\section{Grain-boundary share of gettering in a columnar grain}

\subsection{Result and conventions}

A columnar grain of cast multicrystalline silicon holds more dissolved iron than its solubility at the hold temperature. The excess leaves solution at two kinds of sink: the grain boundary around the column (external) and precipitation sites inside the grain (internal). For a circular column of radius $R$ with a uniform initial excess, the fraction that ends at the boundary is
\begin{equation}
S(x)=\frac{2\,I_1(x)}{x\,I_0(x)},\qquad x=\frac{R}{l},
\label{eq:result}
\end{equation}
where $I_0$ and $I_1$ are modified Bessel functions of the first kind and $l$ is the internal capture length defined below. The remaining fraction $1-S$ ends at internal sinks.

The symbols are as follows.
\begin{itemize}
\item $c(r,t)$ is the concentration of dissolved metal at distance $r$ from the column axis, and $c_{\mathrm{eq}}$ is the solubility. The excess is $u=c-c_{\mathrm{eq}}$.
\item $D$ is the diffusion coefficient of the dissolved metal.
\item $k$ is the internal capture rate: internal sinks remove $k\,u$ per unit volume and time.
\item $l=\sqrt{D/k}$ is the internal capture length.
\item Amounts of metal are counted per unit length of column. The initial excess amount is $N_0=\pi R^2u_0$.
\end{itemize}

The ends of the column pass no metal, and nothing depends on height or angle. The excess then obeys
\begin{equation}
\frac{\partial u}{\partial t}=D\,\frac1r\frac{\partial}{\partial r}\!\left(r\frac{\partial u}{\partial r}\right)-k\,u,\qquad 0\le r<R,
\label{eq:transport}
\end{equation}
with
\begin{equation}
u(r,0)=u_0>0,\qquad u(R,t)=0\quad(t>0),\qquad u\ \text{finite at}\ r=0.
\label{eq:conditions}
\end{equation}
The condition $u(R,t)=0$ is what perfect boundary capture means: the boundary holds the adjacent silicon at the solubility.

Write $u=e^{-kt}v$. Then $v$ obeys the diffusion equation without capture, starts at $u_0$ and vanishes at $R$. The maximum principle gives $0\le v\le u_0$, so
\begin{equation}
0\le u(r,t)\le u_0e^{-kt}.
\label{eq:bound}
\end{equation}
All the excess is therefore captured as $t\to\infty$, and the boundary and internal fractions add up to 1.

\subsection{Route 1: integrate over time first}

This route counts the metal that arrives at the boundary.

\paragraph{Step 1: remove time.} Define
\begin{equation}
U(r)=\int_0^\infty u(r,t)\,dt.
\end{equation}
The bound \eqref{eq:bound} makes this integral finite. Integrate \eqref{eq:transport} over all times. The left side gives $u(r,\infty)-u(r,0)=-u_0$, so
\begin{equation}
D\,\frac1r\frac{d}{dr}\!\left(r\frac{dU}{dr}\right)-k\,U=-u_0,\qquad U(R)=0.
\label{eq:static}
\end{equation}

\paragraph{Step 2: solve the radial equation.} The constant $u_0/k$ is a particular solution. Dividing the homogeneous equation by $D$ and using $k/D=1/l^2$ gives the modified Bessel equation of order zero in $r/l$, with solutions $I_0(r/l)$ and $K_0(r/l)$. The second diverges at the axis and is excluded by finiteness. The condition at $R$ fixes the coefficient of the first:
\begin{equation}
U(r)=\frac{u_0}{k}\left[1-\frac{I_0(r/l)}{I_0(R/l)}\right].
\label{eq:U}
\end{equation}

\paragraph{Step 3: count the arrivals.} The total amount that ever crosses the circle of radius $r$ outwards is $-2\pi rD\,dU/dr$. Let $r\to R$ and use $I_0'=I_1$:
\begin{equation}
N_{\mathrm b}=2\pi R\,\frac{D\,u_0}{k\,l}\,\frac{I_1(R/l)}{I_0(R/l)}
=2\pi R\,l\,u_0\,\frac{I_1(R/l)}{I_0(R/l)},
\end{equation}
because $D/k=l^2$. Division by $N_0=\pi R^2u_0$ gives
\begin{equation}
S=\frac{N_{\mathrm b}}{N_0}=\frac{2l}{R}\,\frac{I_1(R/l)}{I_0(R/l)},
\end{equation}
which is \eqref{eq:result}.

\paragraph{Step 4: close the balance.} The internal amount is the integral of $kU$ over the cross-section. With
\begin{equation}
\int_0^R r\,I_0(r/l)\,dr=R\,l\,I_1(R/l),
\end{equation}
it becomes
\begin{equation}
N_{\mathrm i}=2\pi\int_0^R kU\,r\,dr
=\pi R^2u_0-2\pi R\,l\,u_0\,\frac{I_1(R/l)}{I_0(R/l)}=N_0-N_{\mathrm b}.
\end{equation}
No metal is lost from the count.

\subsection{Route 2: follow the decaying modes}

This route counts the metal taken by internal sinks and obtains the boundary share as the rest. It starts again from \eqref{eq:transport} and \eqref{eq:conditions}.

\paragraph{Step 1: expand the initial state.} Let $j_1<j_2<\dots$ be the positive zeros of the ordinary Bessel function $J_0$. The functions $J_0(j_nr/R)$ vanish at $R$, are orthogonal with weight $r$, and form a complete set for functions of $r$ alone on the disc. Their integrals are
\begin{equation}
\int_0^R rJ_0\!\left(\frac{j_nr}{R}\right)dr=\frac{R^2J_1(j_n)}{j_n},\qquad
\int_0^R rJ_0^2\!\left(\frac{j_nr}{R}\right)dr=\frac{R^2J_1^2(j_n)}{2}.
\end{equation}
The coefficient of each mode in the constant $u_0$ is $u_0$ times the ratio of the first integral to the second, which is $2u_0/[j_nJ_1(j_n)]$.

\paragraph{Step 2: let each mode decay.} Diffusion damps mode $n$ at the rate $Dj_n^2/R^2$, and internal capture adds $k$. Hence
\begin{equation}
u(r,t)=u_0\sum_{n=1}^{\infty}\frac{2}{j_nJ_1(j_n)}\,J_0\!\left(\frac{j_nr}{R}\right)
\exp\!\left[-\left(\frac{Dj_n^2}{R^2}+k\right)t\right].
\end{equation}
Integrate over the cross-section and divide by $N_0$. With $\tau=Dt/R^2$ and $kR^2/D=x^2$, the fraction still dissolved is
\begin{equation}
m(t)=\sum_{n=1}^{\infty}\frac{4}{j_n^2}\,e^{-(j_n^2+x^2)\tau}.
\label{eq:m}
\end{equation}
All the excess is present at $t=0$, so
\begin{equation}
\sum_{n=1}^{\infty}\frac{4}{j_n^2}=1.
\label{eq:one}
\end{equation}

\paragraph{Step 3: count internal capture.} Internal sinks take the fraction $k\,m(t)\,dt$ in the interval $dt$. The terms of \eqref{eq:m} are positive, so they may be integrated one by one:
\begin{equation}
1-S=k\int_0^\infty m(t)\,dt=\sum_{n=1}^{\infty}\frac{4}{j_n^2}\,\frac{x^2}{j_n^2+x^2}.
\label{eq:internal}
\end{equation}
Subtract this from \eqref{eq:one}:
\begin{equation}
S=\sum_{n=1}^{\infty}\frac{4}{j_n^2+x^2}.
\label{eq:series}
\end{equation}

\paragraph{Step 4: sum the series.} $J_0$ is an even entire function of order 1 with $J_0(0)=1$ and simple zeros $\pm j_n$. Hadamard's factorisation theorem then gives $J_0(z)=\prod_n(1-z^2/j_n^2)$. Put $z=ix$ and use $J_0(ix)=I_0(x)$:
\begin{equation}
I_0(x)=\prod_{n=1}^{\infty}\left(1+\frac{x^2}{j_n^2}\right).
\end{equation}
The derivative of the logarithm is
\begin{equation}
\frac{I_1(x)}{I_0(x)}=\sum_{n=1}^{\infty}\frac{2x}{j_n^2+x^2}.
\end{equation}
Comparison with \eqref{eq:series} gives $S=(2/x)\,I_1(x)/I_0(x)$, which is \eqref{eq:result} again.

\subsection{What each route assumes}

\paragraph{Both routes} use these premises:
\begin{itemize}
\item The column is circular, its ends pass no metal, and the initial excess is uniform.
\item The boundary and the internal sinks hold the same solubility $c_{\mathrm{eq}}$, and neither fills up.
\item Internal capture is proportional to the local excess, with one constant rate $k$ throughout the grain.
\item $D$, $k$ and $c_{\mathrm{eq}}$ are constant during the hold, and the hold lasts until the excess is gone.
\end{itemize}

\paragraph{Route 1} assumes in addition that the time integral of the excess is finite, which \eqref{eq:bound} supplies, and that it may be differentiated under the integral sign inside the grain. It needs no mode expansion. If $k$ varied with $r$ but stayed above some positive value, \eqref{eq:static} would still hold with $k(r)$ in place of $k$; the Bessel solution \eqref{eq:U} uses the constant value.

\paragraph{Route 2} assumes in addition that the modes are complete and that $J_0$ has the product form used in Step 4. The uniform $k$ enters in Step 2: it adds the same rate to every mode and leaves the mode shapes unchanged. In return, the route gives the dissolved fraction at every time.

The routes share the transport equation and the conservation of metal. After that they count different things, boundary arrivals in one and internal captures in the other.

\subsection{Reading the formula}

\paragraph{Trend.} Every term of \eqref{eq:series} falls as $x$ grows. A wider grain or a shorter capture length therefore lowers the boundary share.

\paragraph{Narrow grain, $x\to0$.} Insert $I_0=1+x^2/4+\dots$ and $I_1=(x/2)(1+x^2/8+\dots)$:
\begin{equation}
S=1-\frac{x^2}{8}+O(x^4),\qquad 1-S\simeq k\,\frac{R^2}{8D}.
\end{equation}
The internal share is the capture rate multiplied by the time $R^2/(8D)$. That time is the mean time to reach the boundary when there are no internal sinks, since \eqref{eq:m} with $x=0$ integrates to it.

\paragraph{Wide grain, $x\to\infty$.} Here $I_1/I_0\to1$, so $S\simeq2l/R$. This is the area $2\pi Rl$ of a rim of width $l$ divided by the grain area $\pi R^2$.

The full boundary share runs between its two limiting forms, leaving the narrow-grain form as $x$ grows and approaching the wide-grain form from below. The plot shows $S$ against $x=R/l$, the only parameter it depends on, together with $1-x^2/8$, cut off at 0, and $2/x$, cut off at 1.

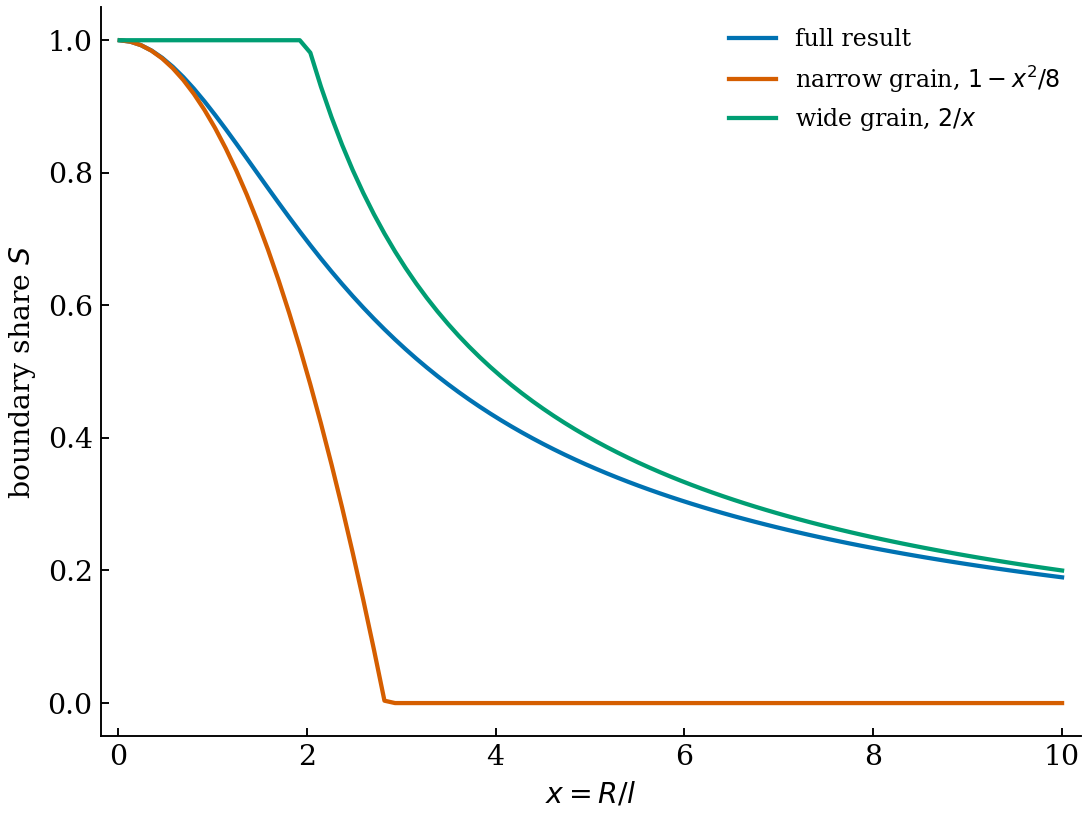

\subsection{Numbers for a millimetre grain}

\paragraph{Capture length from a sink density.} Model the internal sinks as $n_{\mathrm s}$ spheres per unit volume, each with a fixed capture radius $a$ and with $c_{\mathrm{eq}}$ at its surface. Let each sphere be fed by steady diffusion from surroundings at excess $u$. At distance $s$ from its centre the excess is $u(1-a/s)$, and the inflow is $4\pi s^2D\,(ua/s^2)=4\pi aDu$. Therefore
\begin{equation}
k=4\pi n_{\mathrm s}aD,\qquad l=\frac{1}{\sqrt{4\pi n_{\mathrm s}a}}.
\label{eq:l}
\end{equation}
The diffusion coefficient cancels from $l$, and hence from the final share.

Take an assumed sink density of 10⁷~cm$^{-3}$ and an assumed capture radius of 30~nm. Equation \eqref{eq:l} gives $l=$ 0.515~mm. The shares below belong to this model; they are not measured properties of iron in silicon.

\begin{center}
\begin{tabular}{cccc}
$R$ (mm) & $x=R/l$ & boundary share $S$ & internal share $1-S$\\
\hline
0.5 & 0.971 & 0.898 & 0.102\\
1 & 1.94 & 0.709 & 0.291\\
2 & 3.88 & 0.442 & 0.558\\
5 & 9.71 & 0.195 & 0.805
\end{tabular}
\end{center}

\paragraph{Equal shares.} $S=1/2$ at $x=$ 3.33. For $R=$ 1~mm this means $l=$ 0.301~mm. At the same capture radius it takes a sink density of 2.93 × 10⁷~cm$^{-3}$, because $x^2$ is proportional to $n_{\mathrm s}$.

\paragraph{How long the hold must be.} The slowest mode in \eqref{eq:m} is the first. With \eqref{eq:one} this gives
\begin{equation}
m(t)\le\exp\!\left[-(j_1^2+x^2)\frac{Dt}{R^2}\right].
\end{equation}
The dissolved fraction is therefore at most $q$ after
\begin{equation}
t_q=\frac{R^2}{D}\,\frac{\ln(1/q)}{j_1^2+x^2}.
\end{equation}
For $R=$ 1~mm, $q=$ 0.01 and an assumed $D$ of 10⁻⁶~cm$^2$/s, $t_q=$ 4820~s.

\paragraph{Stopping early.} Mode $n$ loses metal to the boundary at the rate $Dj_n^2/R^2$. The fraction of the initial excess that has reached the boundary by time $t$ is thus
\begin{equation}
b(t)=\sum_{n=1}^{\infty}\frac{4}{j_n^2+x^2}\left[1-e^{-(j_n^2+x^2)\tau}\right]
=S-\sum_{n=1}^{\infty}\frac{4}{j_n^2+x^2}\,e^{-(j_n^2+x^2)\tau}.
\end{equation}
After 600~s in the same grain, the first four exponentials give 0.407 still dissolved, 0.457 at the boundary and 0.136 at internal sinks. By \eqref{eq:one}, the terms left out of $m$ sum to at most $e^{-(j_5^2+x^2)\tau}=$ 1.2 × 10⁻⁶, and those left out of $b$ sum to less.

Of the metal captured so far, the boundary holds the fraction 0.771, which exceeds the final share 0.709. The boundary's share of the metal captured in an interrupted hold is $b/(1-m)$; equation \eqref{eq:result} describes the completed hold.

\subsection{Extension to a cooling step}

Suppose the temperature falls, so that $D$ changes and $c_{\mathrm{eq}}(t)$ decreases, while $l$ stays constant as in \eqref{eq:l}. The temperature is uniform across the grain. Both kinds of sink follow the current solubility, and the excess obeys
\begin{equation}
\frac{\partial u}{\partial t}=D(t)\left[\nabla^2u-\frac{u}{l^2}\right]-\frac{dc_{\mathrm{eq}}}{dt}.
\end{equation}
The last term is a uniform source: each small drop in solubility adds a uniform increment of excess.

The equation is linear, so each increment can be followed separately. In the variable $\theta=\int D\,dt$, measured from its release, an increment obeys
\begin{equation}
\frac{\partial u}{\partial\theta}=\nabla^2u-\frac{u}{l^2}
\end{equation}
and starts uniform. This is the problem solved above with unit diffusion coefficient. If the cooling ends in a hold long enough to capture all the excess, every increment divides in the ratio $S:(1-S)$. The boundary share of the total, meaning the initial excess plus the drop in solubility, is again \eqref{eq:result}.